Coincidence strain and moiré period of basal-plane β-Si₃N₄ on Si(111)

PROBLEM

A β-Si₃N₄ film lies with its basal plane, perpendicular to the hexagonal axis, on the (111) surface of silicon. The in-plane axes of the two crystals are parallel.

(a) Express the period a_s of the Si(111) surface through the cubic lattice constant a_c.
(b) Find the strain of a film that fits the doubled surface cell coherently.
(c) Find the moiré period of an unstrained film on a surface with 1×1 periodicity.
(d) Find the moiré period if the surface has 2×2 periodicity instead.
(e) Evaluate the results for a model of this interface at 300 K.

PREMISES AND CONVENTIONS

1. Silicon has the diamond structure, with a face-centred cubic translation lattice. The substrate is rigid, and its surface is flat and bulk-terminated (1×1), except in part (d).
2. The film has a hexagonal in-plane lattice with constant a_n when unstrained. Its primitive vectors n₁ and n₂ have length a_n and enclose the angle 2π/3.
3. Strain is the change of length divided by the unstrained length of the film. A positive value means tension.
4. The registry of a film cell is the position of its origin within the primitive cell of the substrate surface. The moiré period is the shortest translation that restores the registry, when the registry is continued smoothly between the film lattice points.
5. All lengths refer to the same temperature, and a_n ≠ 2a_s.

SOLUTION

Part (a): the surface period

The translations of the face-centred cubic lattice are (a_c/2)(h, k, l), with integers h, k, l whose sum is even. A translation lies in the (111) plane if it is perpendicular to [111], which requires h + k + l = 0. This sum is even, so each such triple is allowed.

With l = −h − k the squared length is

(a_c²/4)[h² + k² + (h + k)²] = (a_c²/2)(h² + hk + k²).

The last bracket equals (h + k/2)² + 3k²/4. It is therefore positive unless h = k = 0. Being an integer, it is then at least 1, and the value 1 is reached at h = 1, k = 0. The shortest in-plane translation thus has the length

a_s = a_c/√2.

Two vectors of this length are

s₁ = (a_c/2)(1, −1, 0),  s₂ = (a_c/2)(0, 1, −1).

Their scalar product is −a_c²/4 = −a_s²/2, so they enclose the angle 2π/3. They are also primitive, because each in-plane translation is an integer combination of them:

(a_c/2)(h, k, −h − k) = h s₁ + (h + k) s₂.

The surface lattice Λ, which consists of all integer combinations of s₁ and s₂, is therefore hexagonal with period a_s.

Part (b): the coherent strain

Since the axes are parallel and the angles are equal,

n₁ = (a_n/a_s) s₁,  n₂ = (a_n/a_s) s₂.

A coherent fit to the doubled cell means that the deformation F of the film carries n₁ into 2s₁ and n₂ into 2s₂. For i = 1, 2 this gives

F nᵢ = 2sᵢ = (2a_s/a_n) nᵢ.

The vectors n₁ and n₂ span the plane, so F multiplies every in-plane vector by 2a_s/a_n. Subtracting the unstrained length and dividing by it gives the same strain in every in-plane direction:

ε = 2a_s/a_n − 1 = (2a_s − a_n)/a_n.

There is no in-plane shear. The film is under tension if a_n < 2a_s and under compression if a_n > 2a_s.

Part (c): the moiré period on a 1×1 surface

Now the film keeps its own constant a_n. Put one film lattice point on a substrate lattice point. A different starting offset would add a constant to every registry and leave the period unchanged.

A general film lattice point is R = m₁n₁ + m₂n₂ with integers m₁, m₂. Compare it with the substrate point

C = 2m₁s₁ + 2m₂s₂ = (2a_s/a_n) R = (1 + ε) R.

C belongs to Λ, so subtracting it from R does not alter the registry. The registry of the film cell at R is therefore given by the displacement

R − C = −εR.

Its smooth continuation to any position r is d(r) = −εr. Two displacements describe the same registry if they differ by a vector of Λ. A shift of r by T changes d by −εT, so the registry is restored if and only if εT belongs to Λ:

T = (j₁s₁ + j₂s₂)/ε, with integers j₁, j₂.

These vectors form a hexagonal lattice parallel to Λ. The shortest nonzero vector of Λ has length a_s, hence

L = a_s/|ε| = a_s a_n/|2a_s − a_n|.

The doubled cell fixes the strain, but the registry already repeats when the accumulated displacement reaches one single surface period a_s.

Check in reciprocal space. Let g₁, g₂ be the reciprocal vectors of the surface, with gᵢ·sⱼ = 2π for i = j and 0 otherwise. Those of the film are hᵢ = (a_s/a_n) gᵢ. At each film lattice point exp(2i hⱼ·R) = 1, where i is the imaginary unit. A substrate wave with vector gⱼ, sampled at these points, therefore has the same values as a wave with vector gⱼ − 2hⱼ. Up to sign, this is the beat vector

2hⱼ − gⱼ = (2a_s/a_n − 1) gⱼ = ε gⱼ.

Reciprocal vectors multiplied by ε belong to a direct lattice divided by ε. Its period is a_s/|ε|, in agreement with L.

Condition for a common translation. The period L spans N = L/a_n = a_s/|2a_s − a_n| film cells. If N is an integer, then

N a_n = (2N − 1) a_s for a_n < 2a_s,
N a_n = (2N + 1) a_s for a_n > 2a_s,

and L is a translation of both lattices. If N is not an integer, the smooth registry still has the period L, but a shift by L along n₁ does not carry the film lattice into itself.

Part (d): the moiré period on a 2×2 surface

If the substrate surface has 2×2 order, its translations are the integer combinations of 2s₁ and 2s₂. The point C of part (c) is still a substrate translation, so the displacement −εR remains valid. The registry is now restored if and only if εT is an integer combination of 2s₁ and 2s₂. The shortest such vector has length 2a_s, which gives

L₂ = 2a_s/|ε| = 2a_s a_n/|2a_s − a_n| = 2L.

The moiré cell has four times the area found for the 1×1 surface. The coherent strain of part (b) is the same in both cases, since F still carries nᵢ into 2sᵢ.

Sensitivity to the film constant. At fixed a_s, differentiation of ln L = ln a_s + ln a_n − ln|2a_s − a_n| gives

d(ln L)/d(ln a_n) = 1 + a_n/(2a_s − a_n) = 2a_s/(2a_s − a_n) = 1 + 1/ε.

To first order, a small relative change of a_n is multiplied by this factor in L. The same factor holds for L₂ = 2L.

Part (e): numerical illustration at 300 K

The model uses an assumed cubic constant a_c = 5.43 Å for the substrate and an assumed film constant a_n = 7.6 Å, both taken at 300 K. The results below belong to this model.

Surface period: a_s = a_c/√2 = 3.8396 Å.

Doubled period: 2a_s = 7.6792 Å.

Difference: 2a_s − a_n = 0.0792 Å.

Coherent strain: ε = (2a_s − a_n)/a_n = 1.04 %. It is positive, so the coherent film is under tension.

Moiré period on the 1×1 surface: L = a_s/|ε| = 36.9 nm.

Number of film cells in this period: N = L/a_n = 48.5. This is not an integer, so L is a period of the smooth registry and not a common translation of the two lattices.

Moiré period on a 2×2 surface: L₂ = 2L = 73.7 nm.

Sensitivity factor: 1 + 1/ε = 97.0.

Both moiré periods rise ever more steeply as the film constant a_n approaches the doubled surface period 2a_s from below. The curves show L and L₂ against a_n for the fixed substrate constant a_c = 5.43 Å, and the vertical line marks the model film with a_n = 7.6 Å.

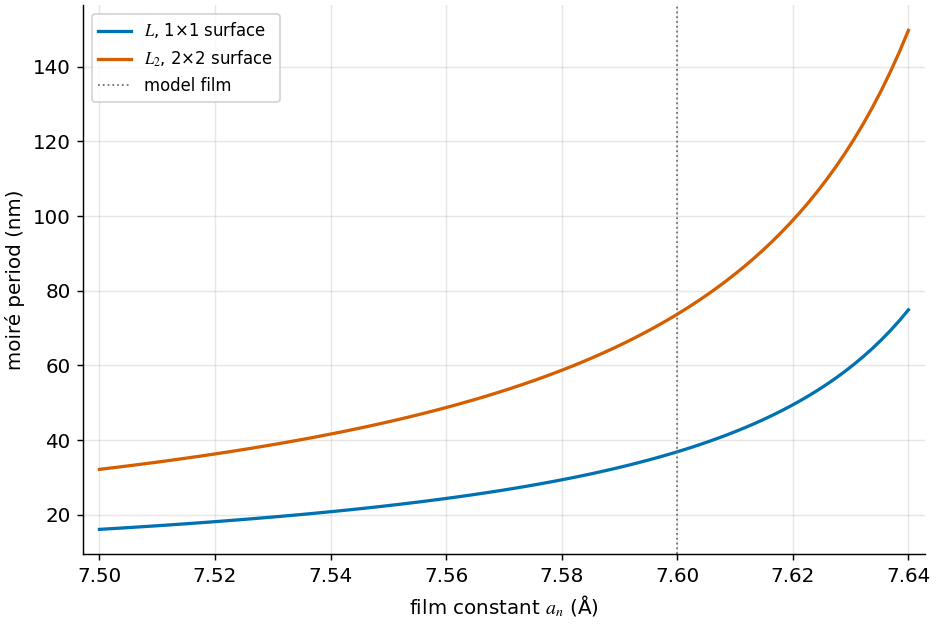

ANSWER

The coherent strain is ε = 2a_s/a_n − 1. The moiré period of the unstrained film is a_s a_n/|2a_s − a_n| on a 1×1 surface and 2a_s a_n/|2a_s − a_n| on a 2×2 surface. For the model these are 1.04 %, 36.9 nm and 73.7 nm.